Settling time of an SRAM cell after a nearly critical write pulse

Result

A write pulse on the wordline lasts from time 0 to time T. If it ends close to the critical width Tc, the cell is left near the separatrix through its metastable point, and the time it needs to resolve the stored state is

    t = (1/L) ln[ Vs / (v |T − Tc|) ]

as T → Tc.

Conventions
• t runs from the end of the pulse, and the wordline closes abruptly.
• The metastable point M is the saddle of the cell with the wordline off. L > 0 is its growth rate.
• u is the amplitude of the growing mode, in volts. The old datum lies at u < 0 and the new one at u > 0.
• v > 0 is du/dt at u = 0 with the wordline still on.
• Vs is the amplitude |u| that the next read requires. Route 2 extends this definition to a nonlinear cell.
• The formula is used for v|T − Tc| < Vs, so that t > 0.

Two derivations follow. The first projects a linear two-node circuit on its growing mode. The second integrates the passage times of a nonlinear matched cell.

Route 1: projection on the growing mode

Step 1. Equations of the held cell.
Let x and y be the deviations of the two node voltages from M. Each inverter has transconductance m and output conductance g, and each node has capacitance C. Near M, with the wordline off,

    C₁ dx/dt = −g₁x − m₁y
    C₂ dy/dt = −m₂x − g₂y

With a = g₁/C₁, b = m₁/C₁, c = m₂/C₂ and d = g₂/C₂, solutions proportional to exp(λt) require

    (λ + a)(λ + d) = bc

If bc > ad, the two roots have opposite signs. The positive one is

    L = −(a + d)/2 + √[(a − d)²/4 + bc]

Step 2. The growing amplitude.
Seek a combination u = αx + βy that obeys du/dt = Lu. Inserting the circuit equations and comparing the coefficients of x and y gives

    α(L + a) = −βc
    β(L + d) = −αb

These two conditions agree because (L + a)(L + d) = bc. The scale is fixed by demanding u = x when the growing mode alone is present, that is, when y = −(L + a)x/b. Then α[1 + (L + a)/(L + d)] = 1, and

    u = [(L + d)x − by] / (2L + a + d)

The decaying mode has u = 0, so it does not enter the equation for u. The line u = 0 is the separatrix: the sign of u never changes while the wordline is off.

Step 3. The cell during the pulse.
The access transistors feed a current J₁ into node 1 and draw a current J₂ from node 2. Both are taken as constant near M. They add J₁/C₁ to dx/dt and −J₂/C₂ to dy/dt, so

    du/dt = Lu + v
    v = [(L + d)J₁/C₁ + bJ₂/C₂] / (2L + a + d)

At u = 0 the term Lu vanishes. The crossing speed is therefore v, and it comes from the access currents alone.

Let the path enter the linear zone at time T₁ with u = −U. This time does not depend on T, because the cell cannot respond to the end of a pulse that is still on. The solution at the end of the pulse is

    u(T) = (v/L){exp[L(T − T₁)] − 1} − U exp[L(T − T₁)]

For v > LU it reaches zero at

    Tc = T₁ + (1/L) ln[v/(v − LU)]

Using this to eliminate U gives

    u(T) = (v/L){exp[L(T − Tc)] − 1}

Step 4. Resolution.
After the pulse, u = u(T) exp(Lt). Setting |u| = Vs gives, within this linear model,

    t = (1/L) ln[ L Vs / (v |exp[L(T − Tc)] − 1|) ]

As T → Tc, exp[L(T − Tc)] − 1 = L(T − Tc) + ½L²(T − Tc)² + …, and the leading term is

    t = (1/L) ln[ Vs / (v |T − Tc|) ]

The next term is −(T − Tc)/2, so the leading formula is slightly long for T > Tc and slightly short for T < Tc.

Worked cell.
Take a model cell with these assumed parameters:
• C₁ = 1.0 fF and C₂ = 1.2 fF
• g₁ = 10 µA/V and g₂ = 18 µA/V
• m₁ = 60 µA/V and m₂ = 66 µA/V
• J₁ = 8 µA and J₂ = 10 µA
• U = 120 mV and Vs = 100 mV

They give 1/L = 22.2 ps, v = 8.52 mV/ps and Tc − T₁ = 22.3 ps. For pulses longer than Tc:

    T − Tc = 1 ps:  leading formula 54.7 ps, full linear expression 54.2 ps
    T − Tc = 0.1 ps:  leading formula 105.9 ps, full linear expression 105.8 ps
    T − Tc = 0.01 ps:  leading formula 157.06 ps, full linear expression 157.06 ps

Each tenfold approach to Tc adds ln(10)/L = 51.2 ps to the leading formula.

How does the settling time grow as the pulse width approaches Tc from either side? The plot shows t against |T − Tc| for the worked cell, with 1/L = 22.2 ps, v = 8.52 mV/ps and Vs = 100 mV held fixed. The leading formula is a straight line on the logarithmic axis, and the full linear expression, which lies above it for T < Tc and below it for T > Tc, merges with it as |T − Tc| decreases.

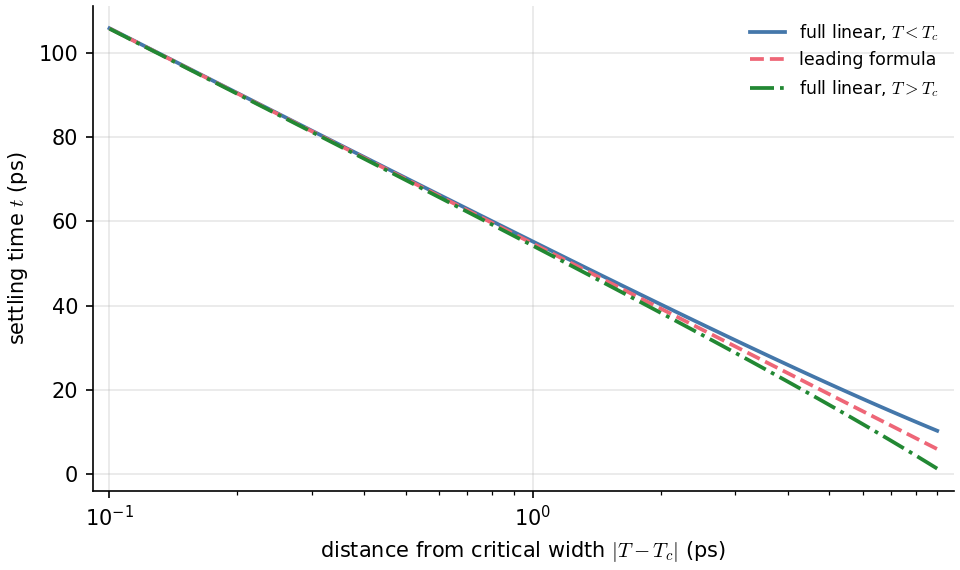

Route 2: passage times of a nonlinear cell

Step 1. Reduction to one variable.
Take a matched cell with equal node capacitances C and metastable voltage Vm at both nodes. Write V₁ = Vm + u and V₂ = Vm − u. Let I(Vin, Vout) be the current an inverter delivers to its output node, and let the inverters satisfy

    I(Vm − u, Vm + u) = −I(Vm + u, Vm − u)

Both node equations then reduce to the same one. With the wordline off,

    du/dt = f(u),  where f(u) = I(Vm − u, Vm + u)/C

The function f is odd. Let it be smooth, with f′(0) = L > 0, and let it be positive for 0 < u < A and zero at u = A. The stored states are then u = −A and u = +A.

During the pulse, the access transistors supply equal and opposite currents to the two nodes. They add a smooth term q(u) > 0:

    du/dt = f(u) + q(u)

At u = 0 the inverters deliver no current, so v = q(0).

Step 2. Passage with the wordline on.
Let f + q > 0 for −A ≤ u ≤ 0, so that the write drive carries the cell from the old state to the separatrix. Separating variables gives the critical width

    Tc = ∫ du/[f(u) + q(u)],  from −A to 0

Let u₀ be the amplitude when the pulse ends. By the same separation,

    T − Tc = ∫ du/[f(u) + q(u)],  from 0 to u₀

At small u₀ the integrand is 1/v + O(u). Hence T − Tc = u₀/v + O(u₀²), and inversion gives

    u₀ = v(T − Tc) + O((T − Tc)²)

Step 3. Passage with the wordline off.
Let the read require the actual amplitude Vd, with |u₀| < Vd < A. Since f is odd, both signs of u₀ take the same time:

    t = ∫ du/f(u),  from |u₀| to Vd

The integrand diverges as 1/(Lu) at u = 0. Separating that part gives

    t = (1/L) ln(Vd/|u₀|) + ∫ [1/f(u) − 1/(Lu)] du,  from |u₀| to Vd

Since f(u) = Lu + O(u³), the bracket equals (Lu − f)/(Luf) = O(u). The remaining integral therefore has a finite limit as u₀ → 0. Define

    K = L ∫ [1/f(u) − 1/(Lu)] du,  from 0 to Vd
    Vs = Vd exp(K)

Then t = (1/L) ln(Vs/|u₀|) + O(u₀²). Inserting u₀ from Step 2 changes the logarithm by terms that vanish with T − Tc, so

    t = (1/L) ln[ Vs / (v |T − Tc|) ]

as T → Tc. For a nonlinear cell, Vs is thus the amplitude that purely exponential growth would reach in the time the cell takes to reach Vd. In a linear cell K = 0 and Vs = Vd.

Worked cell.
Take the assumed law f(u) = Lu(1 − u²/A²) with A = 400 mV. Here

    1/f(u) − 1/(Lu) = u / [L(A² − u²)]

and integration gives K = −½ ln(1 − Vd²/A²), so

    Vs = Vd / √(1 − Vd²/A²)

Give this matched cell the values of L and v found in Route 1, a constant q = v, and Vd = 100 mV. The condition f + q > 0 becomes v > 2LA/(3√3), which these values satisfy. The equivalent amplitude is Vs = 103.3 mV. The curvature of f therefore lengthens the settling time near Tc by K/L = 0.717 ps. The critical width, counted from the opening of the wordline at the stored state, is Tc = 132 ps.

What each route assumes

Both routes assume
• an abrupt end of the pulse and constant supply conditions afterwards;
• no noise;
• a crossing of the separatrix at nonzero speed v;
• a pulse width close to Tc, with the pulse-end amplitude below the one the read requires.

Route 1 assumes
• inverter currents linear in x and y from time T₁ until |u| = Vs;
• constant access currents in that zone, with v > LU;
• bc > ad, so that M is a saddle.
It allows unequal inverters, unequal capacitances and any decaying-mode content within the linear zone.

Route 2 assumes
• matched nodes and the antisymmetry of the inverter currents stated in Step 1;
• equal and opposite access currents;
• smooth f and q, with f + q > 0 up to the crossing.
It allows nonlinear currents and follows the cell from its stored state.

For equal nodes, Route 1 gives L = (m − g)/C and, with J₁ = J₂ = J, v = J/C. Route 2 gives the same values, since f′(0) = (m − g)/C and q(0) = J/C.

Write followed by an immediate read

Let the read wordline open a time tg after the write wordline closes. The state is resolved by then if t ≤ tg. To leading order, this excludes the pulse widths

    |T − Tc| < δ,  where δ = (Vs/v) exp(−L tg)

For the Route 1 cell and tg = 100 ps, the excluded interval has the total width 2δ = 0.261 ps. Lengthening the gap by 1/L divides it by e.

For the earliest read of a resolved state, the quantity to shorten is T + t, the time from the start of the write to a resolved state. For T > Tc, the full expression of Route 1 gives

    T + t = Tc + (1/L) ln(L Vs/v) − (1/L) ln{1 − exp[−L(T − Tc)]}

Its derivative with respect to T is −1/{exp[L(T − Tc)] − 1}, which is negative. Within this model, a longer pulse brings the resolved state sooner, up to the width at which u = Vs is reached with the wordline still on. That happens at

    T = Tc + (1/L) ln(1 + L Vs/v)

In the worked cell this is 9.42 ps after Tc. A pulse that ends 0.1 ps after Tc leaves the state unresolved until 106 ps after Tc. Cutting the write pulse close to Tc therefore delays the earliest reliable read.